# Charge-transfer excitation energy of a range-separated hybrid at large distance

A charge-transfer excitation moves one electron from a donor molecule D to an acceptor molecule A. When the molecules are a distance $R$ apart and their orbitals do not overlap, a range-separated hybrid functional gives the excitation energy

$$\Omega=\varepsilon_a^0-\varepsilon_i^0-\frac{\alpha+\beta}{R}+O(R^{-3}).\tag{1}$$

Here $\varepsilon_i^0$ is the highest occupied level of the isolated donor, $\varepsilon_a^0$ is the lowest empty level of the isolated acceptor, and $\alpha+\beta$ is the fraction of Fock exchange at long range. We derive (1) first from the equation of motion of the density matrix and then from the total energy of a partly transferred electron. Comparison with the many-electron result gives two conditions on the functional.

## Conventions and premises

We use atomic units, $\hbar=m_e=e^2/4\pi\epsilon_0=1$. Energy and angular frequency are then the same quantity, and $1/R$ stands for 14.40 eV divided by $R$ in ångströms.

The ground state is closed-shell, with real orthonormal orbitals $\phi$ and levels $\varepsilon$. The label $i$ denotes the highest occupied orbital of D and $a$ the lowest empty orbital of A. The labels $j$ and $b$ run over all occupied and all empty orbitals of the pair. Two-electron integrals of an interaction $g$ are written

$$(kl|g|mn)=\iint\phi_k(\mathbf r)\phi_l(\mathbf r)\,g(\mathbf r,\mathbf r')\,\phi_m(\mathbf r')\phi_n(\mathbf r')\,d^3r\,d^3r'.$$

For each spin $\sigma$, the density matrix $P_\sigma(\mathbf r,\mathbf r')$ is the sum of $\psi(\mathbf r)\psi^*(\mathbf r')$ over the occupied orbitals $\psi$. Its diagonal is the spin density. The energy functional is

$$E=E_1+E_H+E_{sl}-\frac12\sum_\sigma\iint|P_\sigma(\mathbf r,\mathbf r')|^2\,u(|\mathbf r-\mathbf r'|)\,d^3r\,d^3r',\tag{2}$$

$$u(r)=\frac{\alpha+\beta\,\mathrm{erf}(\omega r)}{r},\qquad \gamma\equiv\alpha+\beta.$$

$E_1$ contains the kinetic energy and all terms involving nuclei, and $E_H$ is the Hartree energy, the classical repulsion of the electron density. The last term is Fock exchange with the interaction $u$. Its weight goes from $\alpha$ at short range to $\gamma$ at long range, over a length set by $1/\omega$ with $\omega>0$. The semilocal term $E_{sl}$ supplies the remaining exchange and the correlation, as an integral of a function of the spin densities and their gradients.

The derivative of (2) with respect to $P_\sigma$ is the one-electron Hamiltonian $F_\sigma$, whose ground-state eigenvalues are the levels $\varepsilon$. Its exchange part is the integral operator with kernel $-P_\sigma(\mathbf r,\mathbf r')\,u(|\mathbf r-\mathbf r'|)$.

Four premises hold throughout:

1. **Geometry.** The molecules are neutral and in vacuum, with fixed nuclei. Each has a centre of inversion, and $R$ is the distance between the centres.
2. **Zero overlap.** The orbitals of each molecule are confined to a region of fixed size, and the two regions are disjoint. The product of a donor orbital and an acceptor orbital therefore vanishes everywhere.
3. **Level order.** The orbitals $i$ and $a$ are nondegenerate within their molecules, and every occupied level of the pair lies below every empty level.
4. **No memory.** In a time-dependent state, $F_\sigma$ is the ground-state expression evaluated with the instantaneous density matrices.

### The integrals at large distance

Write $u=\gamma/r-\beta\,\mathrm{erfc}(\omega r)/r$. Between the two regions the second term falls faster than any power of $R$. In the first term, let $\mathbf x$ and $\mathbf x'$ be positions measured from the centres of D and A, and let $\hat{\mathbf R}$ point from D to A. Then

$$\frac{1}{|\mathbf R+\mathbf x'-\mathbf x|}=\frac1R-\frac{\hat{\mathbf R}\cdot(\mathbf x'-\mathbf x)}{R^2}+O(R^{-3}).$$

By orthonormality, a product $\phi_k\phi_l$ integrates to $\delta_{kl}$. For $k,l$ on D and $m,n$ on A, it follows that

$$(kl|u|mn)=\frac{\gamma\,\delta_{kl}\delta_{mn}}{R}+O(R^{-2}).\tag{3}$$

If both $k\ne l$ and $m\ne n$, the $R^{-2}$ term vanishes too, and the integral is $O(R^{-3})$.

A neutral molecule with an inversion centre has no dipole, so its potential at the partner is $O(R^{-3})$. Each level of the pair thus differs from its isolated value by $O(R^{-3})$. The densities $\phi_i^2$ and $\phi_a^2$ of the isolated molecules have no dipole either, which gives

$$J_u\equiv(ii|u|aa)=\frac{\gamma}{R}+O(R^{-3}),\qquad J_C\equiv(ii|r^{-1}|aa)=\frac1R+O(R^{-3}).\tag{4}$$

### The many-electron reference

Define the donor's ionization energy as $\mathrm{IP}=E(\mathrm D^+)-E(\mathrm D)$ and the acceptor's electron affinity as $\mathrm{EA}=E(\mathrm A)-E(\mathrm A^-)$, with energies from the many-electron Hamiltonian. Assume that all four ground states are bound and nondegenerate apart from spin.

Without the interaction between the molecules, the state $\mathrm D^+\mathrm A^-$ lies $\mathrm{IP}-\mathrm{EA}$ above the neutral pair. The ions have charges $+1$ and $-1$ and no dipoles, so first-order perturbation theory adds $-1/R+O(R^{-3})$. Couplings to excited states of the ions are $O(R^{-2})$ and contribute $O(R^{-4})$ in second order. The interaction in the neutral pair, which has neither charges nor dipoles, falls faster than $R^{-3}$. The reference excitation energy is therefore

$$\Omega_{\rm ref}=\mathrm{IP}-\mathrm{EA}-\frac1R+O(R^{-3}).\tag{5}$$

## Route 1: linear response of the density matrix

### Step 1. Linearize the equation of motion

The density matrix obeys $\mathrm i\,\partial_tP_\sigma=[F_\sigma,P_\sigma]$. In linear response, the excitation energies are the frequencies of its small free oscillations about the ground state. A small change that keeps the orbitals orthonormal mixes occupied with empty orbitals, so we write

$$\delta P_\sigma=\sum_{jb}\left[X_{jb\sigma}\,\phi_b(\mathbf r)\phi_j(\mathbf r')+Y_{jb\sigma}\,\phi_j(\mathbf r)\phi_b(\mathbf r')\right]e^{-\mathrm i\Omega t}+\text{Hermitian conjugate}.$$

To first order, the commutator is $[F_\sigma,\delta P_\sigma]+[\delta F_\sigma,P_\sigma]$, with $F_\sigma$ and $P_\sigma$ taken in the ground state. In the orbital basis both are diagonal: $F_\sigma$ holds the levels, and $P_\sigma$ holds ones for occupied orbitals and zeros for empty ones. The $ai$ and $ia$ elements of the equation of motion are then

$$\Omega X_{ia\sigma}=(\varepsilon_a-\varepsilon_i)X_{ia\sigma}+(\delta F_\sigma)_{ai},$$

$$-\Omega Y_{ia\sigma}=(\varepsilon_a-\varepsilon_i)Y_{ia\sigma}+(\delta F_\sigma)_{ia}.$$

Every other occupied–empty pair obeys equations of the same form.

### Step 2. Evaluate the change of the Hamiltonian

The density of spin $\tau$ changes with amplitude $\sum_{jb}(X_{jb\tau}+Y_{jb\tau})\phi_j\phi_b$. This change acts through the Coulomb interaction and through the kernel $f_{\sigma\tau}$, the second derivative of $E_{sl}$ with respect to the spin densities. The exchange kernel changes by $-u\,\delta P_\sigma$. Taking matrix elements gives

$$(\delta F_\sigma)_{ai}=\sum_{jb\tau}(ia|r^{-1}+f_{\sigma\tau}|jb)(X_{jb\tau}+Y_{jb\tau})-\sum_{jb}\left[(ij|u|ab)X_{jb\sigma}+(ib|u|ja)Y_{jb\sigma}\right].$$

The element $(\delta F_\sigma)_{ia}$ is the same with $X$ and $Y$ interchanged. The two sets of equations form the eigenvalue problem

$$\begin{pmatrix}\mathcal A&\mathcal B\\\mathcal B&\mathcal A\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix}=\Omega\begin{pmatrix}X\\-Y\end{pmatrix},$$

$$\mathcal A_{ia\sigma,jb\tau}=\delta_{\sigma\tau}\delta_{ij}\delta_{ab}(\varepsilon_a-\varepsilon_i)+(ia|r^{-1}+f_{\sigma\tau}|jb)-\delta_{\sigma\tau}(ij|u|ab),$$

$$\mathcal B_{ia\sigma,jb\tau}=(ia|r^{-1}+f_{\sigma\tau}|jb)-\delta_{\sigma\tau}(ib|u|ja).$$

### Step 3. Apply zero overlap

The Hartree and semilocal terms contain the product $\phi_i\phi_a$, which vanishes by premise 2. No remaining term couples the two spins, so the singlet and triplet charge-transfer excitations have the same energy.

The exchange term in $\mathcal A$ pairs the orbitals differently. On the diagonal it contains $\phi_i^2$ at one point and $\phi_a^2$ at another, and it survives without overlap. Dropping the spin labels, we have

$$\mathcal A_{ia,ia}=\varepsilon_a-\varepsilon_i-\left(ii\left|\frac{\alpha+\beta\,\mathrm{erf}(\omega r)}{r}\right|aa\right),\qquad\mathcal B_{ia,ia}=0.\tag{6}$$

### Step 4. Pass from the matrix element to the eigenvalue

The transition $i\to a$ can couple to three kinds of other transition $j\to b$:

- **Within one molecule.** Both $(ij|u|ab)$ and $(ib|u|ja)$ contain a donor–acceptor product, so the coupling is zero.
- **From D to A.** The element $-(ij|u|ab)$ of $\mathcal A$ survives. Since $j\ne i$ or $b\ne a$, it is $O(R^{-2})$ by (3).
- **From A to D.** The element $-(ib|u|ja)$ of $\mathcal B$ survives. Both orbital products integrate to zero, so it is $O(R^{-3})$.

In second-order perturbation theory each coupling is squared and divided by an energy denominator. At large $R$ the denominator is a difference of two orbital gaps for the second kind and a sum of two gaps for the third. Premise 3 keeps both away from zero, so the shifts are $O(R^{-4})$ and $O(R^{-6})$ respectively. Hence

$$\Omega=\varepsilon_a-\varepsilon_i-J_u+O(R^{-4}).$$

Inserting (4) and the isolated-molecule levels gives (1).

### Step 5. Compare with the reference

Subtracting (5) from (1) leaves

$$\Omega-\Omega_{\rm ref}=\left[\varepsilon_a^0-\varepsilon_i^0-(\mathrm{IP}-\mathrm{EA})\right]+\frac{1-\gamma}{R}+O(R^{-3}).$$

A constant and a term in $1/R$ cannot cancel over a range of distances. The two energies therefore agree through order $1/R$ if and only if

$$\boxed{\alpha+\beta=1\quad\text{and}\quad\varepsilon_a^0-\varepsilon_i^0=\mathrm{IP}-\mathrm{EA}.}\tag{7}$$

The first condition fixes $\beta=1-\alpha$ whatever the value of $\omega$. The parameters $\alpha$ and $\omega$ still enter the levels through $F_\sigma$ and remain available for the second condition. That condition is met, in particular, when $\varepsilon_i^0=-\mathrm{IP}$ and $\varepsilon_a^0=-\mathrm{EA}$.

## Route 2: total energy of a partly transferred electron

### Step 1. Share one electron between the molecules

Keep all ground-state orbitals frozen, except that the spin-up electron in $\phi_i$ now occupies

$$\psi=\sqrt{1-q}\,\phi_i+\sqrt q\,e^{-\mathrm i\theta}\phi_a.$$

Here $q$ is the transferred fraction of an electron, between 0 and 1, and $\theta$ is a relative phase. The orbital $\psi$ is normalized and orthogonal to the other occupied orbitals, so the state is a valid Slater determinant for every $q$.

With both arguments on D, the density matrix is that of a donor whose orbital $i$ has occupation $1-q$. With both arguments on A, it is that of an acceptor whose orbital $a$ has occupation $q$. With $\mathbf r$ on A and $\mathbf r'$ on D, it is

$$P_\uparrow(\mathbf r,\mathbf r')=\sqrt{q(1-q)}\,e^{-\mathrm i\theta}\,\phi_a(\mathbf r)\phi_i(\mathbf r').\tag{8}$$

We call this block the coherence between the molecules. It vanishes at $\mathbf r=\mathbf r'$ by premise 2, so the density changes by $q(\phi_a^2-\phi_i^2)$, independently of $\theta$.

### Step 2. Sort the energy by region

The kinetic and semilocal energies are single integrals over space, so each splits into a donor part and an acceptor part. Collect them with all electrostatic and exchange terms internal to one molecule. The totals are $E_D(1-q)$ and $E_A(q)$, where the argument is the occupation of $i$ or $a$.

The electrostatic energy between the molecules has a ground-state value $C$. Let $V_i$ be the potential energy of an electron in $\phi_i$ due to the neutral acceptor, and $V_a$ that of an electron in $\phi_a$ due to the neutral donor. The transfer adds $q(V_a-V_i)$. It also creates charges $+q$ and $-q$, whose attraction adds $-q^2J_C$.

The exchange energy between the molecules follows from inserting (8) into (2). The block (8) and its Hermitian conjugate contribute equally, which cancels the factor $1/2$ and gives $-q(1-q)J_u$. The total is

$$E(q)=E_D(1-q)+E_A(q)+C+q(V_a-V_i)-q^2J_C-q(1-q)J_u.\tag{9}$$

### Step 3. Turn the energy into a frequency

By the time-dependent variational principle, the motion makes the time integral of $L=\langle\psi|\mathrm i\,\partial_t|\psi\rangle-E$ stationary. Let $q$ and $\theta$ depend on time. The terms in $\dot q$ from the two amplitudes are $-\mathrm i\dot q/2$ and $+\mathrm i\dot q/2$, and they cancel, leaving

$$L=q\,\dot\theta-E(q).$$

The Euler–Lagrange equations are

$$\dot q=-\frac{\partial E}{\partial\theta}=0,\qquad\dot\theta=\frac{dE}{dq}.$$

The transferred charge stays constant, and the coherence (8) oscillates at the frequency $dE/dq$. The excitation energy is the frequency at small amplitude, which is the initial slope of the energy curve:

$$\Omega=\left.\frac{dE}{dq}\right|_{q=0}=\left[E_A'(0)+V_a\right]-\left[E_D'(1)+V_i\right]-J_u.$$

### Step 4. Identify the slopes

Changing the occupation of an orbital $\phi$ by $\delta\nu$ changes the density matrix by $\delta\nu\,\phi(\mathbf r)\phi(\mathbf r')$. Since the one-electron Hamiltonian is the derivative of the energy with respect to the density matrix, the energy changes by $\delta\nu$ times the expectation value of that Hamiltonian in $\phi$. This is Janak's theorem at frozen orbitals.

The derivatives $E_D'$ and $E_A'$ supply each molecule's own part of the expectation value, and $V_i$ and $V_a$ supply the partner's part. The two brackets are therefore $\varepsilon_a$ and $\varepsilon_i$, and

$$\Omega=\varepsilon_a-\varepsilon_i-J_u.\tag{10}$$

This equals the matrix element (6) at every distance for which premise 2 holds. With (4), it again gives (1).

### Step 5. Compare with a straight line

Let $G(q)$ be the change in $E_D+E_A$ from its value at $q=0$, evaluated for isolated molecules. At large distance, (9) becomes

$$E(q)-E(0)=G(q)-\frac{q^2+\gamma\,q(1-q)}{R}+O(R^{-3}).\tag{11}$$

In the many-electron problem, a superposition of the ground and charge-transfer eigenstates with weights $1-q$ and $q$ lies $q\,\Omega_{\rm ref}$ above the ground state. Its energy is a straight line in $q$, with the distance term $-q/R$. Matching the initial slope of (11) to this line requires $\gamma=1$ and $G'(0)=\mathrm{IP}-\mathrm{EA}$. By Step 4, $G'(0)=\varepsilon_a^0-\varepsilon_i^0$, so these are the conditions (7).

At $q=1$ the distance term in (11) is $-1/R$ for every $\gamma$, because the Hartree energy supplies the attraction of the two ions. That attraction is quadratic in $q$ and has no initial slope. The $1/R$ term of the excitation energy thus comes from Fock exchange, and at $\gamma=1$ the two contributions add up to the straight line $-q/R$.

To interpret the gap condition, suppose that $G$ is a parabola with the correct end point:

$$G(q)=q\,(\mathrm{IP}-\mathrm{EA})-c\,q(1-q).$$

Its initial slope gives

$$\varepsilon_a^0-\varepsilon_i^0=\mathrm{IP}-\mathrm{EA}-c.\tag{12}$$

A curve that sags below the straight line has $c>0$. It makes the orbital gap too small by $c$, even though the energy of transferring a whole electron between the isolated molecules is correct.

## What each route assumes

Both routes use the functional (2), premises 1 to 4 and the expansion (4). Both reach the conditions (7) by comparison with (5), which adds the premise of bound, nondegenerate ions. The value 1 in $\alpha+\beta=1$ is the coefficient of the Coulomb attraction in vacuum, so it rests on premise 1.

**Route 1** assumes an infinitesimal amplitude and lets every occupied orbital mix with every empty one. It needs the second derivative of $E_{sl}$ to exist and to give zero when it acts on a vanishing orbital product. It uses premise 3 to treat the other transitions as perturbations. From these assumptions it obtains the equality of singlet and triplet energies and the $O(R^{-4})$ difference between matrix element and eigenvalue.

**Route 2** allows a finite amplitude and restricts the motion to two orbitals of one spin. It needs the time-dependent variational principle and the one-sided first derivatives of $E_D$ and $E_A$ at integer occupation, and it uses no response kernel. The decoupling from other transitions, which Route 1 derives, is here part of the trial state. From these assumptions it obtains the whole curve (9), including the difference between its initial slope and its end point. Equation (12) rests on the further assumption of a parabola.

## Worked model: two process-gas molecules

Consider a model donor and a model acceptor in a process gas, stacked 4 to 10 Å apart. Each has one active orbital, and the neutral molecules exert no potential on each other. We assume IP = 10 eV, EA = 1 eV and $\omega$ = 0.5 Å⁻¹. Both orbital densities are Gaussians, $(\pi s^2)^{-3/2}e^{-x^2/s^2}$, with an assumed width $s$ = 1 Å. All results below belong to this model.

We impose premise 2 by setting $\phi_i\phi_a$ to zero. The discarded product is a normalized Gaussian of width $s$ multiplied by the overlap $S=e^{-R^2/4s^2}$.

At wavenumber $\kappa$, each density has the Fourier transform $e^{-\kappa^2s^2/4}$, and $\mathrm{erf}(\omega r)/r$ has the transform $4\pi e^{-\kappa^2/4\omega^2}/\kappa^2$. Multiplying the three factors and integrating over directions gives

$$\left(ii\left|\frac{\mathrm{erf}(\omega r)}{r}\right|aa\right)=\frac2\pi\int_0^\infty e^{-\kappa^2\ell^2/4}\,\frac{\sin\kappa R}{\kappa R}\,d\kappa=\frac{\mathrm{erf}(R/\ell)}{R},\qquad\ell^2=2s^2+\frac1{\omega^2}.$$

The limit $\omega\to\infty$ gives the Coulomb integral, with $\ell_0=\sqrt2\,s$ in place of $\ell$. Therefore

$$J_C=\frac{\mathrm{erf}(R/\ell_0)}{R},\qquad J_u=\alpha J_C+\beta\,\frac{\mathrm{erf}(R/\ell)}{R}.$$

Here $\ell_0$ = 1.41 Å and $\ell$ = 2.45 Å. The limit of $J_C$ at $R\to0$ is $\sqrt{2/\pi}/s$, so the discarded integral $(ia|r^{-1}|ia)$ equals $S^2\sqrt{2/\pi}/s$. It is 3.9 meV at 4 Å and decreases with distance.

### The long-range condition

Set $c=0$ in (12), so that every functional has the correct orbital gap. Equation (10) then gives $\Omega=\mathrm{IP}-\mathrm{EA}-J_u$, and the reference for rigid charge clouds is $\mathrm{IP}-\mathrm{EA}-J_C$. The table lists these energies in eV for assumed values of $\alpha$ and $\beta$.

| Functional | $\alpha$ | $\beta$ | 4 Å | 6 Å | 8 Å | 10 Å |
|---|---|---|---|---|---|---|
| Semilocal | 0 | 0 | 9.00 | 9.00 | 9.00 | 9.00 |
| Short-range hybrid | 0.25 | −0.25 | 8.98 | 9.00 | 9.00 | 9.00 |
| Global hybrid | 0.25 | 0 | 8.10 | 8.40 | 8.55 | 8.64 |
| Long-range corrected | 0.25 | 0.75 | 5.46 | 6.60 | 7.20 | 7.56 |
| Reference | – | – | 5.40 | 6.60 | 7.20 | 7.56 |

Across this range the reference rises by 2.16 eV. The global hybrid reproduces the fraction $\alpha$ of that rise, or 0.54 eV. The short-range hybrid has $\gamma=0$ and hence no $1/R$ term, and it rises by 0.02 eV.

The long-range corrected hybrid has $\gamma=1$. It exceeds the reference by $\beta\,[\mathrm{erf}(R/\ell_0)-\mathrm{erf}(R/\ell)]/R$, which is 56 meV at 4 Å and 0.96 meV at 6 Å.

### The gap condition

Now give the global hybrid an assumed sag parameter $c$ = 2 eV. By (10) and (12), its error is

$$\Omega-\Omega_{\rm ref}=(1-\alpha)J_C-c.$$

The excitation energy is too high by 0.70 eV at 4 Å and too low by 0.92 eV at 10 Å, and the error tends to $-c$ at large distance. With $J_C=1/R$, it passes through zero at $R=(1-\alpha)/c$, or 5.40 Å. At that distance the functional reproduces the reference while violating both conditions (7), so agreement at a single distance establishes neither of them.

The crossing at 5.40 Å arises because the sag $c$ = 2 eV lowers the curve of the global hybrid without correcting its slope, as the plot of $\Omega$ against $R$ shows. The other hybrids are drawn with $c=0$, and all have $\alpha$ = 0.25, with $\omega$ = 0.5 Å⁻¹, $s$ = 1 Å and $\mathrm{IP}-\mathrm{EA}$ = 9.00 eV. The short-range hybrid stays almost flat, and only the long-range corrected hybrid, which meets both conditions (7), follows the reference over the whole range.

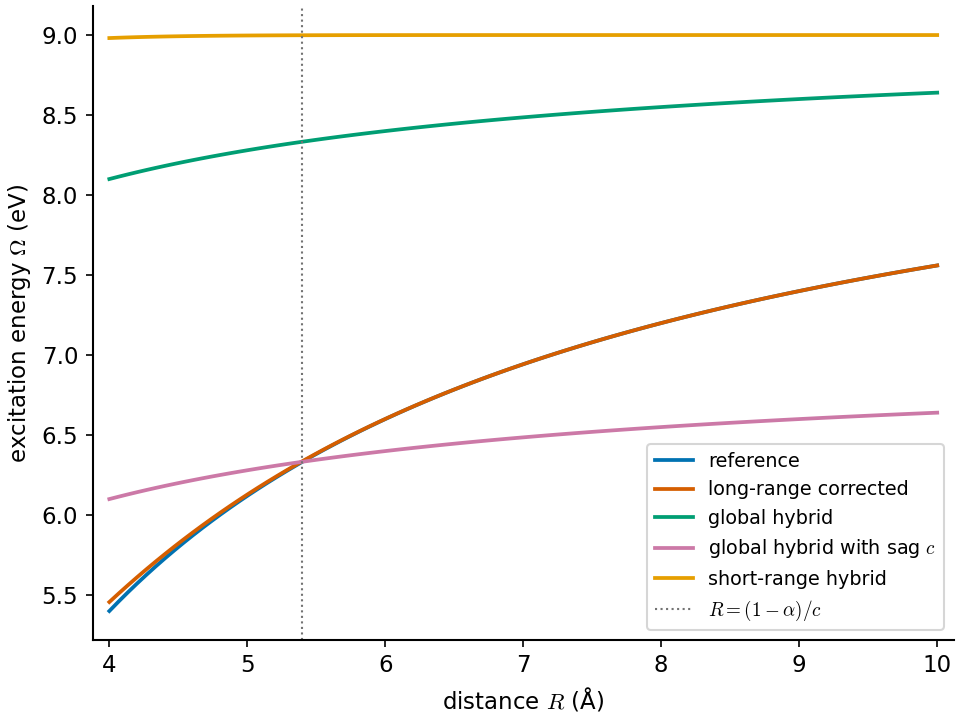

